\textbf{Lecturer.} Take three numbers for a sheet of electron-doped graphene. They are made for the exercise and rounded as data are, and they stand for what a Hall measurement, the thermal damping of quantum oscillations and the area of the Drude peak would yield:
\begin{equation}\label{eq:data}
\begin{aligned}
n&=(0.0400\pm 0.0004)\ \mathrm{nm}^{-2},\\
m^*/m_e&=0.0313\pm 0.0003,\\
E_D\equiv\hbar^2D/e^2&=(278\pm 3)\ \mathrm{meV}.
\end{aligned}
\end{equation}
The errors are independent standard deviations. Here $n$ is the density of conduction-band electrons, $m^*$ the quasiparticle mass and $m_e$ the free-electron mass. The Drude weight $D$ is defined by $\mathrm{Re}\,\sigma(\omega)=D\,\delta(\omega)+\sigma_{\rm reg}(\omega)$, with $\omega$ on the whole real axis. Find the Landau parameter $F_1^s$, the velocity $v_0$ of the band without interaction and the strength of the interaction, each with its error.

We use SI units and the electron charge $-e$, and treat a normal Fermi liquid at zero temperature without collisions. Two spins and two valleys give $g=4$ flavours, each with a circular Fermi line of radius $k_F$ about its valley centre. Thus $n=gk_F^2/4\pi$, and $m^*=\hbar k_F/v^*$ with $v^*$ the quasiparticle velocity.

\textbf{Student.} One of your numbers looks redundant. Drude's formula $D=\pi ne^2/m^*$ gives the third from the other two.

\textbf{Lecturer.} That presumes that a quasiparticle carries the current $-e\mathbf v_{\mathbf k}$, where $\mathbf v_{\mathbf k}=\nabla_{\mathbf k}\varepsilon_{\mathbf k}/\hbar$. Let us derive the current. Write $\int_{\mathbf k}=g\int d^2k/(2\pi)^2$, and let the occupation $\nu_{\mathbf k}$ depart from the Fermi step $\nu^0_{\mathbf k}$ by $\delta\nu_{\mathbf k}$, equally in all flavours. The quasiparticle energy becomes
\begin{equation}
\tilde\varepsilon_{\mathbf k}=\varepsilon_{\mathbf k}+\int_{\mathbf k'}f^s_{\mathbf k\mathbf k'}\,\delta\nu_{\mathbf k'},
\end{equation}
where $f^s$ is the Landau function averaged over flavours, symmetric in its arguments. A uniform vector potential $\mathbf A$ shifts every $\mathbf k$ by $e\mathbf A/\hbar$, and the current density is minus the derivative of the energy density with respect to $\mathbf A$. Hence $\mathbf J=-(e/\hbar)\int_{\mathbf k}\nu_{\mathbf k}\nabla_{\mathbf k}\tilde\varepsilon_{\mathbf k}$. Linearise, and integrate the term containing $f^s$ by parts with $\nabla_{\mathbf k}\nu^0_{\mathbf k}=-\hbar\mathbf v_{\mathbf k}\delta(\varepsilon_{\mathbf k}-\mu)$, where $\mu$ is the chemical potential. You obtain $\mathbf J=-e\int_{\mathbf k}\mathbf j_{\mathbf k}\,\delta\nu_{\mathbf k}$ with
\begin{equation}\label{eq:j}
\mathbf j_{\mathbf k}=\mathbf v_{\mathbf k}+\int_{\mathbf k'}f^s_{\mathbf k\mathbf k'}\,\delta(\varepsilon_{\mathbf k'}-\mu)\,\mathbf v_{\mathbf k'}.
\end{equation}
The second term is the backflow: one quasiparticle changes the velocities of the others.

\textbf{Student.} Then $D$ should contain $j$ twice.

\textbf{Lecturer.} It contains it once. A uniform field $\mathbf E$ moves the distribution according to $\hbar\dot{\mathbf k}=-e\mathbf E$, so $\partial_t\delta\nu_{\mathbf k}=-e\,\mathbf E\cdot\mathbf v_{\mathbf k}\,\delta(\varepsilon_{\mathbf k}-\mu)$, with $\mathbf v$ and not $\mathbf j$. A peak $D\,\delta(\omega)$ means $\partial_tJ_a=\sum_bD_{ab}E_b/\pi$, and therefore
\begin{equation}
D_{ab}=\pi e^2\int_{\mathbf k}\delta(\varepsilon_{\mathbf k}-\mu)\,j_{\mathbf k,a}\,v_{\mathbf k,b}.
\end{equation}
Take $f^s$ to be a function of the angle $\theta$ between $\mathbf k$ and $\mathbf k'$. With the density of states $N=gk_F/2\pi\hbar v^*$, our convention is $Nf^s=\sum_{l\ge0}F_l^s\cos l\theta$. Since $\cos^2\theta$ averages to $1/2$ on a circle,
\begin{equation}\label{eq:D}
R\equiv\frac{j}{v^*}=1+\frac{F_1^s}{2},\qquad
D=\frac{\pi ne^2}{m^*}\,R=\frac{e^2k_Fj}{\hbar},
\end{equation}
the last form for $g=4$. Your three numbers are independent, and they invert to
\begin{equation}\label{eq:first}
k_F=\sqrt{\pi n},\quad v^*=\frac{\hbar k_F}{m^*},\quad j=\frac{E_D}{\hbar k_F},\quad R=\frac{E_D\,m^*}{\pi\hbar^2n}.
\end{equation}
This gives $k_F=0.354\ \mathrm{nm}^{-1}$, $v^*=1.311$ nm/fs, $j=1.191$ nm/fs and $R=0.909$, so $F_1^s=-0.18$.

\textbf{Student.} Then the data are impossible. Leggett's inequality demands $m^*/m\ge1+F_1^s/2$, and $0.0313$ is less than $0.909$.

\textbf{Lecturer.} Look at its premises. For the ground state of a Hamiltonian $H$ on an area $\Omega$, the f-sum rule reads
\begin{equation}\label{eq:sum}
\int_{-\infty}^{\infty}\mathrm{Re}\,\sigma\,d\omega=W,\qquad
W=\frac{\pi}{\Omega}\left\langle\frac{\partial^2H}{\partial A_x^2}\right\rangle.
\end{equation}
A system in its ground state has no energy to emit, so $\sigma_{\rm reg}\ge0$ and $D\le W$. If the kinetic energy is $p^2/2m$, and the potential and the interaction are functions of position, then $W=\pi n_{\rm tot}e^2/m$, where $n_{\rm tot}$ counts all the electrons. With Eq.~\eqref{eq:D},
\begin{equation}\label{eq:leggett}
\frac{m^*}{m}\ge\frac{n}{n_{\rm tot}}\left(1+\frac{F_1^s}{2}\right).
\end{equation}
Leggett's form follows when $n=n_{\rm tot}$. On a Fermi sphere, with $Nf^s$ expanded in Legendre polynomials, $\cos^2\theta$ averages to $1/3$ and it reads $m^*/m\ge1+F_1^s/3$. With Galilean invariance the current is proportional to the conserved momentum, $\sigma_{\rm reg}$ vanishes, and equality holds. Our $n$ leaves out the filled bands, so the premise $n=n_{\rm tot}$ is not met.

\textbf{Student.} Then absorb the filled bands into a band mass $m_b=\hbar k_F/v_0$. The inequality becomes $v_0/v^*\ge R$, that is $j\le v_0$. The interaction could not raise $D$ above the band value $D_0=e^2k_Fv_0/\hbar$.

\textbf{Lecturer.} We can test that in the model that we need anyway to find $v_0$. Take Dirac cones $\pm\hbar v_0k$ with the lower cone filled, and the repulsion
\begin{equation}
V(\rho)=\hbar u\,\frac{e^{-s_1k_F\rho}-e^{-s_2k_F\rho}}{\rho},\qquad \hbar u=\frac{e^2}{4\pi\varepsilon_0\kappa},
\end{equation}
at distance $\rho$. The velocity $u$, or equivalently the dielectric constant $\kappa$, is the unknown strength. The screening parameter $s_1=1$ and the short-distance parameter $s_2=20$ are assumed, and held fixed as pure numbers. The Fourier transform is
\begin{equation}
V(q)=\frac{2\pi\hbar u}{k_F}\,w(q/k_F),\qquad
w(y)=\frac{1}{\sqrt{y^2+s_1^2}}-\frac{1}{\sqrt{y^2+s_2^2}}.
\end{equation}
The model keeps the first order in $V$, with exchange acting within each flavour and a neutralising background cancelling the Hartree energy.

The squared overlap of an upper-cone spinor with another at angle $\theta$ is $(1+\cos\theta)/2$ for the upper cone and $(1-\cos\theta)/2$ for the lower. With $\mathbf k$ along $x$ and $\Theta$ the step function, the exchange energy of an electron in the upper cone is
\begin{equation}
\begin{aligned}
\Sigma(k)&=-\int\frac{d^2k'}{(2\pi)^2}\,V(|\mathbf k-\mathbf k'|)\,G(\mathbf k'),\\
G&=\frac{1+\cos\theta}{2}\,\Theta(k_F-k')+\frac{1-\cos\theta}{2}.
\end{aligned}
\end{equation}
We need $\hbar(v^*-v_0)=d\Sigma/dk$ at $k_F$. In a convolution the derivative can be moved onto $G$, and $\partial\cos\theta/\partial k'_x=\sin^2\theta/k'$ gives
\begin{equation}
\frac{\partial G}{\partial k'_x}=-\frac{\cos\theta\,(1+\cos\theta)}{2}\,\delta(k'-k_F)-\frac{\sin^2\theta}{2k'}\,\Theta(k'-k_F).
\end{equation}
Hence $v^*=v_0+u(X+Y)$, where
\begin{equation}
\begin{aligned}
X&=\frac1{4\pi}\int_1^\infty dx\int_0^{2\pi}d\theta\;w\!\left(\sqrt{1+x^2-2x\cos\theta}\right)\sin^2\theta,\\
Y&=\frac1{4\pi}\int_0^{2\pi}d\theta\;w\!\left(2\sin\frac\theta2\right)\cos\theta\,(1+\cos\theta).
\end{aligned}
\end{equation}

\textbf{Student.} That raises $v^*$. But the backflow comes from the same exchange, and it should take the increase away again.

\textbf{Lecturer.} It takes away part of it. Varying the occupation of the upper cone gives $f^s=-V(1+\cos\theta)/2g$; a direct term independent of angle adds nothing to $F_1^s$. Insert this in Eq.~\eqref{eq:j} and use $v^*\delta(\varepsilon_{\mathbf k'}-\mu)=\delta(k'-k_F)/\hbar$. The backflow is $-uY$, which cancels the contribution of the Fermi line and leaves
\begin{equation}\label{eq:forward}
v^*=v_0+u(X+Y),\qquad j=v_0+uX.
\end{equation}
The surviving term $X$ comes from $k'>k_F$, where the lower cone is filled and the upper one empty. It is positive because $w$ is. The integral $Y$ is positive too, since $w$ decreases and so weights positive $\cos\theta$ more than negative. For repulsion, therefore, $v_0<j<v^*$: exchange makes $F_1^s$ negative and yet raises $D$ above $D_0$. Your inequality with the band mass is false in this model.

The assumed parameters give $X=0.525$, $Y=0.220$ and $r\equiv X/Y=2.39$. Equations~\eqref{eq:forward} are linear in the unknowns, with the solution
\begin{equation}\label{eq:inverse}
\begin{gathered}
u=\frac{v^*-j}{Y},\qquad v_0=(1+r)j-rv^*,\\
\eta\equiv\frac{D}{D_0}=\frac{j}{v_0}=\frac{1}{1-r\,(1/R-1)}.
\end{gathered}
\end{equation}

\textbf{Student.} You are subtracting two nearby velocities and then multiplying the difference by $r$. The errors could swallow the whole effect.

\textbf{Lecturer.} Then carry them through, to first order. Let $\xi_n$, $\xi_m$ and $\xi_D$ be the relative errors of the data in Eq.~\eqref{eq:data}. Their standard deviations $\Delta_n$, $\Delta_m$ and $\Delta_D$ are 1.00, 0.96 and 1.08 per cent. Logarithmic differentiation of Eq.~\eqref{eq:first} gives
\begin{equation}\label{eq:err1}
\frac{\delta v^*}{v^*}=\frac{\xi_n}{2}-\xi_m,\qquad
\frac{\delta j}{j}=\xi_D-\frac{\xi_n}{2},\qquad
\frac{\delta R}{R}=\xi_D+\xi_m-\xi_n.
\end{equation}
For independent errors, two quantities with $\delta P=\sum_ip_i\xi_i$ and $\delta Q=\sum_iq_i\xi_i$ have the covariance $\sum_ip_iq_i\Delta_i^2$, and $P=Q$ gives the variance. So $v^*$ is known to 1.1 per cent, $j$ to 1.2 per cent and $R$ to 1.8 per cent. Since $\delta F_1^s=2\,\delta R$,
\begin{equation}
F_1^s=-0.18\pm 0.03.
\end{equation}
The subtraction multiplies the relative error of $R$ by $R/(1-R)=10.0$, but $F_1^s$ still lies 5.7 standard deviations below zero.

\textbf{Student.} And for $u$ and $v_0$ I add the errors of $v^*$ and $j$ in quadrature?

\textbf{Lecturer.} No, because they share $\xi_n$ with opposite signs, and in their difference these contributions add. Go back to the independent errors by inserting Eq.~\eqref{eq:err1} in the differentials of Eq.~\eqref{eq:inverse}:
\begin{equation}
\begin{aligned}
Y\,\delta u&=\tfrac12(v^*+j)\,\xi_n-v^*\xi_m-j\,\xi_D,\\
\delta v_0&=-\tfrac12\left[(1+r)j+rv^*\right]\xi_n+rv^*\xi_m+(1+r)j\,\xi_D,\\
\delta\eta&=-\frac{\eta^2r}{R^2}\,\delta R.
\end{aligned}
\end{equation}
With $\delta\kappa/\kappa=-\delta u/u$, the parameters of the model are
\begin{equation}
\begin{aligned}
v_0&=(0.91\pm 0.06)\ \mathrm{nm/fs},&\kappa&=4.0\pm 0.7,\\
u&=(0.54\pm 0.10)\ \mathrm{nm/fs},&\eta&=1.32\pm 0.08.
\end{aligned}
\end{equation}
The enhancement $\eta-1$ is 4.0 times its error. Without linearising, moving $R$ up and down by one standard deviation gives $\eta=1.24$ and $\eta=1.40$.

Each $\xi_i$ enters $\delta u$ and $\delta v_0$ with opposite signs, and their correlation coefficient is $-0.990$. The data fix the combination $v_0+uX=j$ to $0.014$ nm/fs, more tightly than either of its terms.

\textbf{Student.} Still, you fit two velocities with two unknowns. Another screening parameter would fit just as well.

\textbf{Lecturer.} It would, provided $r/(1+r)<R<1$, which is the condition for positive $u$ and $v_0$. Assume $s_1=2$ instead. Then $r=4.13$, and the same data give $v_0=0.70$ nm/fs, $\kappa=2.0$ and $\eta=1.71$. The shift of $v_0$ exceeds its propagated error, so that error is conditional on the assumed interaction.

The enhancement climbs above the band value as $R$ falls below $1$, and it climbs faster for stronger screening. The curves show $\eta$ of Eq.~\eqref{eq:inverse} against $R$ for $s_1=1$ and $s_1=2$, both with $s_2=20$, and the vertical lines mark $R=0.909$ from the data and one standard deviation $\Delta R=0.016$ on either side. Both curves stay above $1$ throughout this interval, but the gap between them exceeds the change of the lower curve across it.

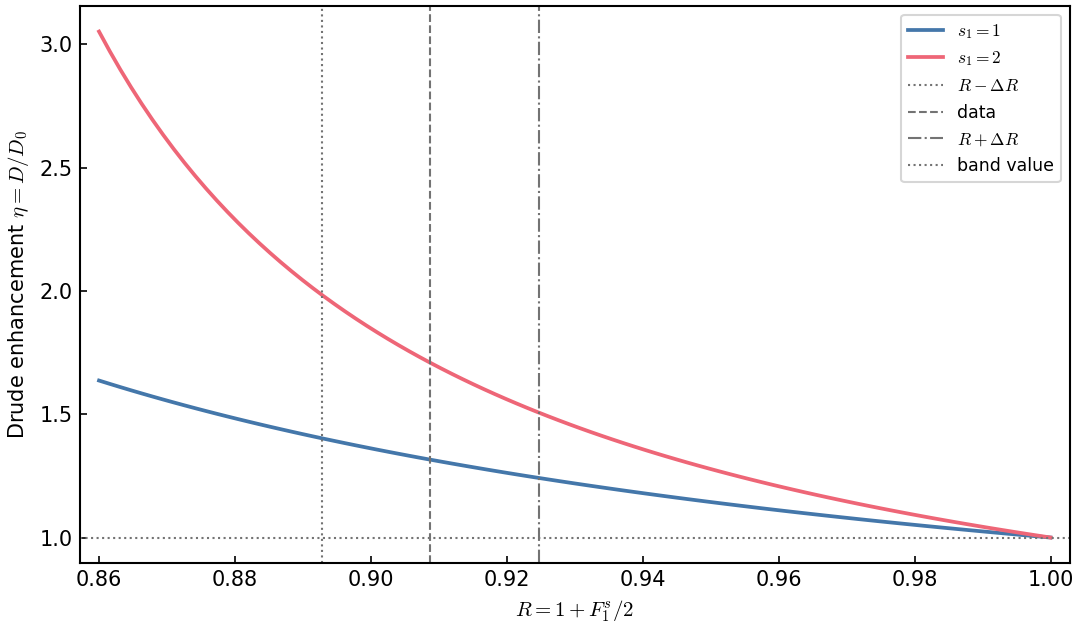

The results thus rest on different premises. The values of $v^*$, $j$ and $F_1^s$ need isotropic Fermi-liquid theory and no form of $V$. The sign of $\eta-1$ needs first-order exchange with a positive $V(q)$. The values of $v_0$, $\kappa$ and $\eta$ need $s_1$ and $s_2$ as well, and belong to the model.

\textbf{Student.} If $D$ may exceed $D_0$, what is left of the sum rule?

\textbf{Lecturer.} The bound $D\le W$, with $W$ evaluated for the lattice that produces the cones. Take a honeycomb lattice with nearest-neighbour hopping energy $\gamma$, bond vectors $\mathbf d$ of assumed length $a=0.14$ nm, and an interaction that depends on site occupations. Its bands are $\pm\gamma|S_{\mathbf k}|$ with $S_{\mathbf k}=\sum_{\mathbf d}e^{i\mathbf k\cdot\mathbf d}$, and their slope at the zeros of $S_{\mathbf k}$ is $\hbar v_0=3\gamma a/2$.

The vector potential multiplies each hopping term by $e^{\pm ie\mathbf A\cdot\mathbf d/\hbar}$ and leaves the interaction unchanged. In a state with threefold symmetry the three bond directions carry equal energy, and $d_x^2$ averages to $a^2/2$. With $T$ the hopping part of $H$, Eq.~\eqref{eq:sum} becomes
\begin{equation}
W=\frac{\pi e^2a^2}{2\hbar^2}\,\frac{\langle-T\rangle}{\Omega}.
\end{equation}
No state has a lower hopping energy than the filled lower band. Per cell of area $3\sqrt3\,a^2/2$, and counting both spins, $\langle-T\rangle$ is therefore at most $2\gamma$ times the zone average of $|S_{\mathbf k}|$. The zone average of $|S_{\mathbf k}|^2$ is $3$, so by the Schwarz inequality that of $|S_{\mathbf k}|$ is at most $\sqrt3$. Consequently
\begin{equation}
E_D\le\frac{2\pi}{3}\,\gamma,\qquad\text{or}\qquad
\eta=\frac{m_b}{m^*}\left(1+\frac{F_1^s}{2}\right)\le\frac{4\pi}{9k_Fa}.
\end{equation}
This takes the place of Leggett's inequality on the honeycomb lattice. Read backwards, it gives $\gamma\ge 0.13$ eV from the Drude weight alone, whatever the strength of the interaction. The velocity inferred with $s_1=1$ corresponds to $\gamma=(2.8\pm 0.2)$ eV, which satisfies it. Read forwards, it limits $\eta$ to $28.1$ at this density, and the inferred $\eta=1.32$ lies above the band value $1$ and below that bound.